# Maximum yield of an intermediate: plug flow and stirred tank

In the sequence A → B → C, the wanted product B is formed from A and lost to C. A short residence time leaves A unreacted, and a long one turns B into C. This page derives the residence time that gives the most B, and the yield reached there, for a plug-flow reactor and for a stirred tank. It then proves that the plug-flow maximum is the higher one.

## Premises and conventions

1. Both steps are irreversible and first order, with rate constants $k_1>0$ and $k_2>0$. One A gives one B, and one B gives one C.
2. Temperature is uniform, so $k_1$ and $k_2$ are constants. The volumetric flow $Q$ is constant through the reactor.
3. The reactor runs at steady state. The feed contains A at concentration $c_0$ and neither B nor C.
4. In plug flow, composition is uniform over each cross-section and there is no mixing along the flow. In the stirred tank, composition is uniform throughout and equals that of the outlet.

The yield is $Y=c_B/c_0$, which counts B per A **fed**, not per A converted. With reactor volume $V$, the space time is $\tau=V/Q$. We also use

$$a=\frac{c_A}{c_0},\qquad x=k_1\tau,\qquad s=\frac{k_2}{k_1}.$$

The subscripts P and T denote plug flow and tank.

## Plug flow

**Balances.** For a slice of volume $dV$, inflow minus outflow plus formation is zero:

$$-Q\,dc_A-k_1c_A\,dV=0,\qquad -Q\,dc_B+(k_1c_A-k_2c_B)\,dV=0.$$

Dividing by $Q c_0$ and using $dx=k_1\,dV/Q$ gives

$$\frac{da}{dx}=-a,\qquad \frac{dY}{dx}=a-sY,\qquad a(0)=1,\quad Y(0)=0.$$

A constant-volume batch reactor obeys the same equations with clock time in place of $\tau$, so the results of this section hold for it too.

**Solution.** The first equation gives $a=e^{-x}$. Multiplying the second by $e^{sx}$ turns it into

$$\frac{d}{dx}\left(e^{sx}Y\right)=e^{(s-1)x}.$$

Integrating from 0 to $x$ gives, for $s\neq1$,

$$Y_P(x)=\frac{e^{-x}-e^{-sx}}{s-1}.$$

For $s=1$ the right-hand side of the differential equation is 1, and $Y_P(x)=x\,e^{-x}$.

**Position of the maximum.** For $s\neq1$ the derivative can be written as

$$\frac{dY_P}{dx}=e^{-sx}\,\frac{s-e^{(s-1)x}}{s-1}.$$

It vanishes at the single point where $e^{(s-1)x}=s$, which is

$$x_P=\frac{\ln s}{s-1}.$$

This is positive, because $\ln s$ and $s-1$ have the same sign. If $s>1$, the numerator $s-e^{(s-1)x}$ falls from positive to negative at $x_P$ and the denominator is positive. If $s<1$, the numerator rises from negative to positive and the denominator is negative. In both cases the slope changes from positive to negative, so $x_P$ is the global maximum. Dividing by $k_1$,

$$\boxed{\tau_P=\frac{\ln(k_2/k_1)}{k_2-k_1}}$$

**Height of the maximum.** Where $dY/dx=0$, the balance for B reads $a=sY$. Therefore

$$Y_{P,\max}=\frac{e^{-x_P}}{s}=s^{-1/(s-1)}\,s^{-1}=s^{\,1/(1-s)-1},$$

and combining the exponents gives

$$\boxed{Y_{P,\max}=s^{\,s/(1-s)}}$$

For $s=1$, the slope of $x\,e^{-x}$ is $(1-x)e^{-x}$. The maximum then lies at $x=1$, so $\tau_P=1/k_1$ and $Y_{P,\max}=1/e$. These are also the limits of the boxed formulas as $s\to1$.

## Stirred tank

**Balances.** The reaction rates are now set by the outlet composition in the whole volume:

$$Q(c_0-c_A)-k_1c_AV=0,\qquad -Qc_B+(k_1c_A-k_2c_B)V=0.$$

Dividing by $Qc_0$ gives $1-a-xa=0$ and $-Y+xa-sxY=0$. Hence

$$a=\frac{1}{1+x},\qquad Y_T(x)=\frac{x}{(1+x)(1+sx)}.$$

**Maximum.** Since $Y_T>0$ for $x>0$, the largest $Y_T$ belongs to the smallest $1/Y_T$. Expanding the reciprocal and completing the square,

$$\frac1{Y_T}=\frac1x+1+s+sx=\left(1+\sqrt s\right)^2+\left(\frac1{\sqrt x}-\sqrt{sx}\right)^2.$$

The last square is never negative and vanishes only at $x_T=1/\sqrt s$. With $\tau_T=x_T/k_1$ this gives

$$\boxed{\tau_T=\frac1{\sqrt{k_1k_2}},\qquad Y_{T,\max}=\frac1{(1+\sqrt s)^2}}$$

For $s=1$ the yield is $1/4$. No separate treatment is needed there.

## Why the tank gives less

Fluid elements stay in an ideal stirred tank for different times. For a scaled residence time $z=k_1t$, the distribution is $e^{-z/x}/x$, which is positive and integrates to 1. Averaging the plug-flow yield over it gives, for $s\neq1$,

$$\int_0^\infty \frac{e^{-z/x}}{x}\,Y_P(z)\,dz=\frac1{s-1}\left(\frac1{1+x}-\frac1{1+sx}\right)=\frac{x}{(1+x)(1+sx)}=Y_T(x).$$

For $s=1$ the integral of $z\,e^{-z}$ with the same weight is $x/(1+x)^2$, which is again $Y_T(x)$.

So the tank yield is a weighted average of plug-flow yields. Each of these is at most $Y_{P,\max}$, and equality holds at one value of $z$ only. The average is therefore strictly smaller:

$$Y_T(x)<Y_{P,\max}\quad\text{for every }x>0\text{ and every }s>0.$$

In particular, $Y_{T,\max}<Y_{P,\max}$.

Plug flow gives a higher maximum yield than the stirred tank over the whole plotted range of $s=k_2/k_1$, with each reactor taken at its own optimal space time. Both maxima fall as $s$ increases, that is, as the loss of B becomes faster relative to its formation.

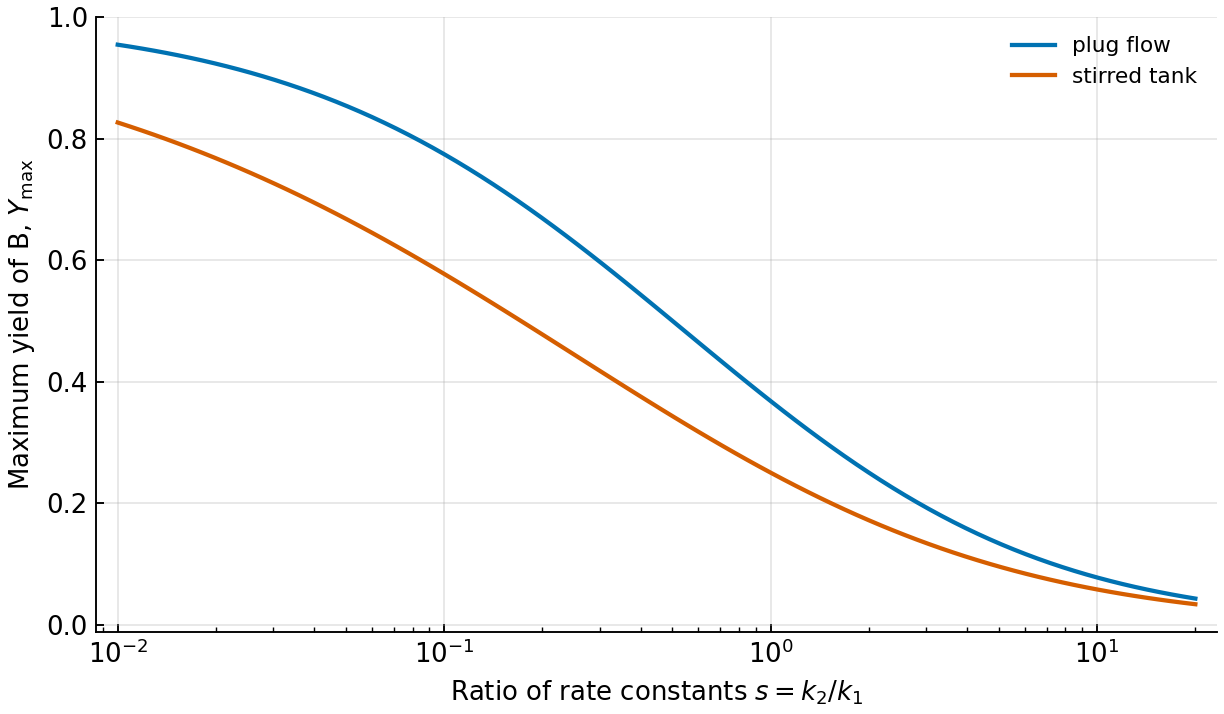

The two optimal space times can also be ordered. With $s=e^{2u}$ and $u\neq0$,

$$\frac{\tau_P}{\tau_T}=\frac{\sqrt s\,\ln s}{s-1}=\frac{2u\,e^{u}}{e^{2u}-1}=\frac{u}{\sinh u}<1.$$

At its own optimum, the tank thus needs the longer space time unless $s=1$, where both equal $1/k_1$.

## Illustration: stepwise hydrolysis of a deposition precursor

Take a model precursor MX₂ in nitrogen carrier gas. Excess water vapour replaces its two ligands one after the other:

$$\mathrm{MX_2+H_2O\to MX(OH)+HX},\qquad \mathrm{MX(OH)+H_2O\to M(OH)_2+HX}.$$

The wanted intermediate B is MX(OH). The model has no other reactions, in the gas or on the walls. Each step keeps the number of gas molecules constant, so for an ideal gas at uniform temperature and pressure $Q$ is constant, as premise 2 requires.

**Conditions.** The gas is at 400 K and 1000 Pa. The feed mole fractions are 0.05 for water and 0.0005 for MX₂. The flow, measured at reactor conditions, is 200 cm³/s.

**First-order constants.** Each MX₂ consumes at most two water molecules, so at most 2.0 percent of the water is used. We treat its concentration as constant at the feed value,

$$c_W=\frac{y_WP}{RT},$$

which is 0.0150 mol/m³. The second-order rate constants are assumed to be $k_1'=$ 200 m³/(mol s) and $k_2'=$ 40 m³/(mol s). With $k_i=k_i'c_W$,

- $k_1=$ 3.01 s⁻¹
- $k_2=$ 0.601 s⁻¹
- $s=$ 0.200

**Results.** The boxed formulas give $\tau$ and $Y$, and $V=Q\tau$. The unreacted fraction is $a=e^{-k_1\tau_P}$ in plug flow and $a=1/(1+k_1\tau_T)$ in the tank. Conservation of M gives the fraction converted to C as $1-a-Y$.

| At the maximum of B | Plug flow | Stirred tank |
|---|---|---|
| Space time (s) | 0.669 | 0.744 |
| Reactor volume (cm³) | 134 | 149 |
| Yield of MX(OH) | 0.669 | 0.477 |
| Unreacted MX₂ | 0.134 | 0.309 |
| Converted to M(OH)₂ | 0.198 | 0.214 |

In this model the tank outlet contains both more unreacted precursor and more of the fully hydrolysed product. The wide spread of residence times costs yield at both ends.

Within the constant-water premise, doubling $c_W$ doubles $k_1$ and $k_2$. Both optimal space times are then halved, while $s$ and both maximum yields stay the same.